# Transfer times between quantum wells from miniband widths

The width of a miniband sets how fast an electron tunnels from one well to the next. We calculated the minibands of an infinite periodic stack with transfer matrices, using masses and band offsets close to those of GaAs wells and AlGaAs barriers (Fig. 1). Where a miniband is narrow compared with the gaps around it, coupling between neighbouring wells dominates. A coupling energy $J$ then gives a miniband of width $W \approx 4J$. In a pair of such wells cut off from the rest of the stack, an electron starting in one well reaches the other after

$$\tau = \frac{h}{4J} \approx \frac{h}{W}, \qquad h = 4.14\ \text{meV ps}.$$

At the right-hand edge of panel (a), the green band is about 25 meV wide, so $\tau \approx 0.17$ ps. This is a coherent transfer time; scattering is not included.

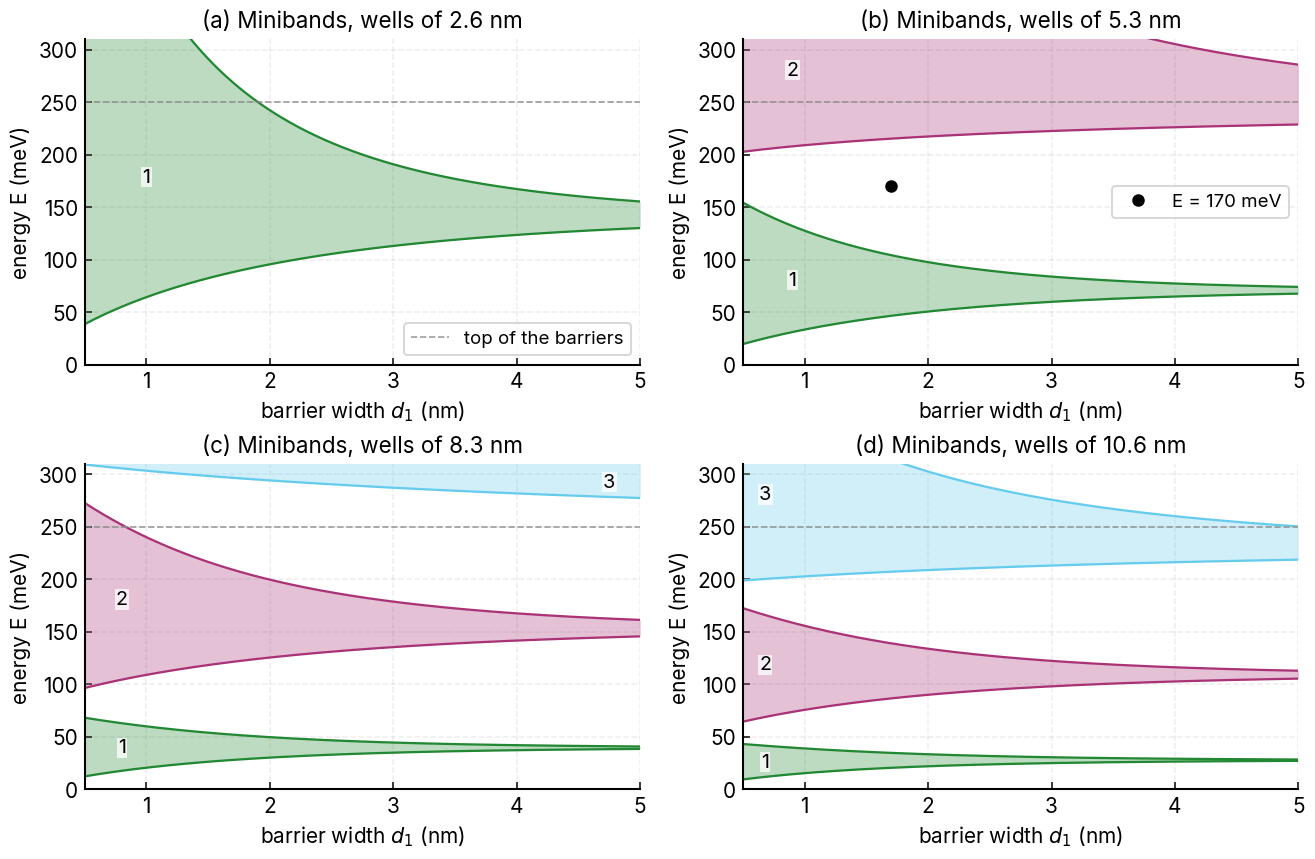

**Figure 1. Minibands against barrier width $d_1$ for four well widths.** Shading marks the allowed energies of minibands 1 (green), 2 (magenta) and 3 (light blue), measured from the bottom of the wells; some bands continue above the plotted range. Dashed line: top of the barriers, 250 meV. Black dot in (b): an energy of 170 meV at $d_1 = 1.7$ nm, which lies in a gap. One-electron model with parabolic bands, no transverse momentum, and masses of 0.069 (wells) and 0.090 (barriers) free-electron masses.

Energy below the barrier top does not fix the transfer time by itself. At $d_1 = 5$ nm, the magenta band in panel (c) is centred about 10 meV above the green band in panel (a), so its electron faces a slightly lower remaining barrier. Its band is nevertheless the narrower of the two, and its transfer the slower. The cause is the well width: an electron crossing a wider well meets the barrier less often.

The size of the effect can be estimated. At these energies the wave function decays in the barriers at about 0.5 nm⁻¹, which adds roughly 2 nm to each side of a well. The effective lengths are then about 6.6 nm in (a) and 12.3 nm in (c), which alone would make $\tau$ longer by a factor of 1.9. The higher energy in (c) wins back a factor of about 1.2, through easier penetration and a slightly faster electron, leaving a net slowdown of about 1.6. Reading the edges of the magenta band at the right of panel (c) and forming $h/W$ gives a transfer time in line with this estimate. The same reading serves for any narrow band in the figure, but not for the left side of panel (a), where the band extends past the barrier top and the picture of weakly coupled wells no longer holds.

Cost: the calculation behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
